## Hydrogen in a palladium–silver contact film: isotherm, plateau and critical point

### Problem

A contact film of thickness $d=$ 100 nm is in equilibrium with hydrogen gas. Two model hosts are compared: a silver-free reference host R and a palladium–silver alloy A, in which the attraction between dissolved hydrogen atoms is reduced. Hydrogen occupies identical interstitial sites, at most one atom per site, and $\theta$ is the occupied fraction. An atom added at occupation $\theta$ contributes the site energy $g-W\theta$, where $W>0$ denotes attraction. The zero of $g$ is half the standard chemical potential of $\mathrm{H_2}$ at the same temperature, with standard pressure $p_0=$ 100 kPa.

The model parameters are assumed values:

- attraction in the reference host, $W_R=$ 0.20 eV (assumed);
- attraction in the alloy, $W_A=$ 0.12 eV (assumed);
- for both hosts, $g(T)=g_0+s\,kT$ with $g_0=$ −0.13 eV and $s=$ 5.5 (both assumed);
- density of interstitial sites, $n_s=$ 6 × 10²² cm⁻³ (assumed).

Equal $g$ in both hosts isolates the effect of $W$. The temperatures are $T_1=$ 300 K and $T_2=$ 400 K.

(a) Derive the isotherm $p(\theta)$, the critical temperature and the plateau pressure.

(b) Find the critical temperature and critical pressure of each host.

(c) At $T_1$, find the plateau pressures and the coexisting occupations. How much $\mathrm{H_2}$ per unit area does the alloy film absorb across its plateau?

(d) At $T_2$, decide which host has a plateau. Find the occupation of the alloy at $p_2=$ 200 kPa and the steepness of its isotherm at half filling.

**Premises.** The gas is ideal. The host is rigid, with a fixed number of sites. The atoms are distributed at random within each phase, $g$ and $W$ do not depend on $\theta$, and interfaces carry no energy.

### Solution

#### (a) Isotherm and plateau

**Chemical potential in the solid.** Let $n$ atoms occupy $N$ sites, and let $\varepsilon(T)$ be the free energy of one atom placed in a given site of the empty host. The mean-field free energy is

$$F(n)=n\varepsilon-\frac{W n^2}{2N}-kT\ln\frac{N!}{n!\,(N-n)!}.$$

The factor 1/2 in the attraction term counts each pair once. Adding one atom changes $F$ by

$$F(n+1)-F(n)=\varepsilon-W\,\frac{2n+1}{2N}+kT\ln\frac{n+1}{N-n}.$$

For $N\to\infty$ at fixed $\theta=n/N$ this becomes the chemical potential

$$\mu_{\mathrm H}(\theta)=\varepsilon-W\theta+kT\ln\frac{\theta}{1-\theta}.$$

**Equilibrium with the gas.** The reaction $\tfrac12\mathrm{H_2}\rightleftharpoons\mathrm{H}$ requires

$$\mu_{\mathrm H}=\tfrac12\mu^\circ(T)+\tfrac12 kT\ln\frac{p}{p_0}.$$

With $g=\varepsilon-\tfrac12\mu^\circ$, the isotherm of a uniform phase follows:

$$\left(\frac{p}{p_0}\right)^{1/2}=\frac{\theta}{1-\theta}\,\exp\!\left(\frac{g-W\theta}{kT}\right).$$

**Critical temperature.** Differentiation gives

$$\frac{1}{2}\frac{d\ln p}{d\theta}=\frac{1}{\theta(1-\theta)}-\frac{W}{kT}.$$

The first term has its minimum, 4, at $\theta=\tfrac12$. The slope therefore becomes negative around half filling if $W/(kT)>4$, that is, below

$$T_c=\frac{W}{4k}.$$

**Symmetric form.** Put $\theta=(1+m)/2$, with $-1<m<1$, and let $p_{1/2}$ be the pressure that the isotherm gives at $\theta=\tfrac12$:

$$\left(\frac{p_{1/2}}{p_0}\right)^{1/2}=\exp\!\left(\frac{g-W/2}{kT}\right).$$

Since $\ln[(1+m)/(1-m)]=2\,\mathrm{artanh}\,m$ and $W/(kT)=4T_c/T$, the isotherm reads

$$\frac12\ln\frac{p}{p_{1/2}}=2a(m),\qquad a(m)=\mathrm{artanh}\,m-\frac{T_c}{T}\,m.$$

**Location of the plateau.** At fixed temperature and gas pressure, the stable state minimises the grand potential per site, $\phi(\theta)$, whose derivative is

$$\frac{1}{kT}\frac{d\phi}{d\theta}=2a(m)-\frac12\ln\frac{p}{p_{1/2}}.$$

Take $T<T_c$. The derivative $a'(m)=1/(1-m^2)-T_c/T$ is negative at $m=0$ and changes sign once for $m>0$. Hence $a$ falls from zero, then rises without bound, and has one positive zero $m^*$:

$$m^*=\tanh\!\left(\frac{T_c}{T}\,m^*\right).$$

At $p=p_{1/2}$ the derivative of $\phi$ is odd in $m$, so $\phi$ is even and has two equally deep minima at $m=\pm m^*$. Two phases coexist, with occupations

$$\theta_\alpha=\frac{1-m^*}{2},\qquad \theta_\beta=\frac{1+m^*}{2}.$$

A pressure above $p_{1/2}$ adds to $\phi$ a term that decreases linearly with $\theta$. Then $\phi(m)<\phi(-m)$ for every $m>0$, and $\phi$ still falls throughout $0\le m\le m^*$, so the stable occupation exceeds $\theta_\beta$. By symmetry, a pressure below $p_{1/2}$ gives an occupation below $\theta_\alpha$. The plateau therefore lies at $p_{1/2}$.

For $T\ge T_c$, $a(m)$ increases throughout. Each pressure then belongs to one occupation, and the plateau is absent.

#### (b) Critical points

For the alloy,

$T_{c,A}=$ 0.12 eV / (4 × 8.62 × 10⁻⁵ eV/K) = 348 K.

For the reference host,

$T_{c,R}=$ 0.20 eV / (4 × 8.62 × 10⁻⁵ eV/K) = 580 K.

The critical pressure is $p_{1/2}$ at $T_c$. With $kT_c=W/4$ and $g=g_0+s\,kT$,

$$p_c=p_0\exp\!\left(2s-4+\frac{8g_0}{W}\right).$$

This gives $p_{c,A}=$ 18.9 kPa and $p_{c,R}=$ 605 kPa. Because $g_0<0$, reducing $W$ lowers the critical pressure as well as the critical temperature.

#### (c) Plateaus at the lower temperature

At $T_1$ the thermal energy is $kT_1=$ 0.0259 eV, so

$g(T_1)=$ −0.13 eV + 5.5 × 0.0259 eV = 0.0122 eV.

Both critical temperatures exceed $T_1$, so both hosts have a plateau. For the alloy, the exponent in the square-root pressure is

$(g-W_A/2)/(kT_1)=$ (−0.0478 eV) / (0.0259 eV) = −1.85.

Doubling this exponent for the pressure itself gives

$p_{1/2,A}=$ 100 kPa × exp(2 × (−1.85)) = 2.47 kPa.

The same steps with $W_R$ give $p_{1/2,R}=$ 0.112 kPa. The ratio of the two plateau pressures is

$$\frac{p_{1/2,A}}{p_{1/2,R}}=\exp\!\left(\frac{W_R-W_A}{kT_1}\right),$$

which equals 22.1. At fixed temperature and equal $g$, weaker attraction raises the plateau pressure.

The alloy has $T_{c,A}/T_1=$ 1.16, and the positive root of $m=\tanh(T_{c,A}m/T_1)$ is $m^*=$ 0.608. For the reference host, the ratio 1.93 gives $m^*=$ 0.951. The coexisting occupations follow from $(1\mp m^*)/2$:

| Quantity at $T_1$ | Reference R | Alloy A |
|---|---:|---:|
| Plateau pressure / kPa | 0.112 | 2.47 |
| $\theta_\alpha$ | 0.0247 | 0.196 |
| $\theta_\beta$ | 0.975 | 0.804 |
| Plateau width $\theta_\beta-\theta_\alpha$ | 0.951 | 0.608 |

The smaller attraction narrows the plateau and moves it to higher pressure.

Each $\mathrm{H_2}$ molecule supplies two atoms. The number of molecules absorbed per unit area across the alloy plateau is therefore

$$\frac{N_{\mathrm{H_2}}}{A_{\mathrm{film}}}=\frac12\,n_s d\,(\theta_\beta-\theta_\alpha).$$

With $d=$ 1.00 × 10⁻⁵ cm, this is

½ × 6 × 10²² cm⁻³ × 1.00 × 10⁻⁵ cm × 0.608 = 1.82 × 10¹⁷ cm⁻².

#### (d) The higher temperature

Since $T_{c,A}<T_2<T_{c,R}$, the reference host has a plateau at $T_2$ and the alloy has none. The thermal energy is now $kT_2=$ 0.0345 eV, and $g(T_2)=$ 0.0596 eV. The reference plateau lies at 9.58 kPa, between the occupations 0.0807 and 0.919.

In the alloy, half filling requires

$p_{1/2,A}=$ 100 kPa × exp[2 × (−4.19 × 10⁻⁴ eV) / (0.0345 eV)] = 97.6 kPa.

At $p_2$ the symmetric form of the isotherm becomes

$$\mathrm{artanh}\,m-\frac{T_{c,A}}{T_2}\,m=\frac14\ln\frac{p_2}{p_{1/2,A}}.$$

With $T_{c,A}/T_2=$ 0.870 and a right-hand side of 0.179, the root is $m=$ 0.612. The alloy occupation at 200 kPa is thus $\theta=(1+m)/2=$ 0.806.

For the steepness at half filling, $d\ln p/dm=4(1-T_c/T)$ at $m=0$ and $d\theta=dm/2$. Hence

$$\left.\frac{d\theta}{d\ln p}\right|_{\theta=1/2}=\frac{1}{8\,(1-T_c/T)}\qquad(T>T_c).$$

For the alloy at $T_2$ this derivative is 0.964. Without attraction, $T_c=0$ and the derivative is 1/8. The attraction that no longer produces a plateau still steepens the uptake by a factor of 7.71.

### Results

| Quantity | Reference R | Alloy A |
|---|---:|---:|
| $T_c$ / K | 580 | 348 |
| $p_c$ / kPa | 605 | 18.9 |
| Plateau pressure at 300 K / kPa | 0.112 | 2.47 |
| Plateau pressure at 400 K / kPa | 9.58 | no plateau |

These values belong to the model hosts defined by the assumed parameters. In this model, reducing the attraction from $W_R$ to $W_A$ removes the plateau at every temperature from $T_{c,A}$ up to $T_{c,R}$.

Occupation $\theta$ is varied along the equilibrium isotherms of both hosts, with the temperature held at $T_1=$ 300 K or $T_2=$ 400 K and with the same $g_0$ and $s$ throughout. At $T_1$ both hosts have a plateau, and that of the alloy is narrower and lies at higher pressure. At $T_2$ only the reference host keeps its plateau, while the pressure over the alloy rises continuously with $\theta$.

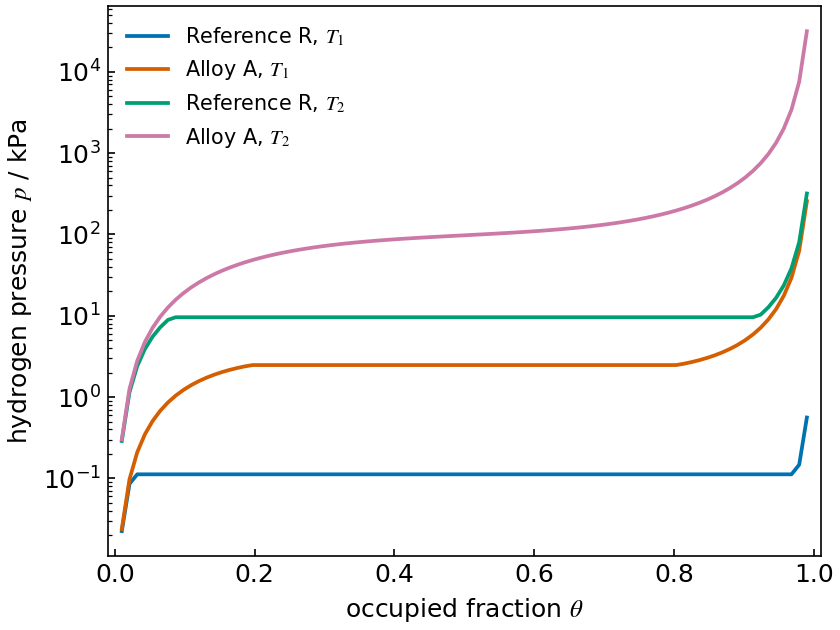

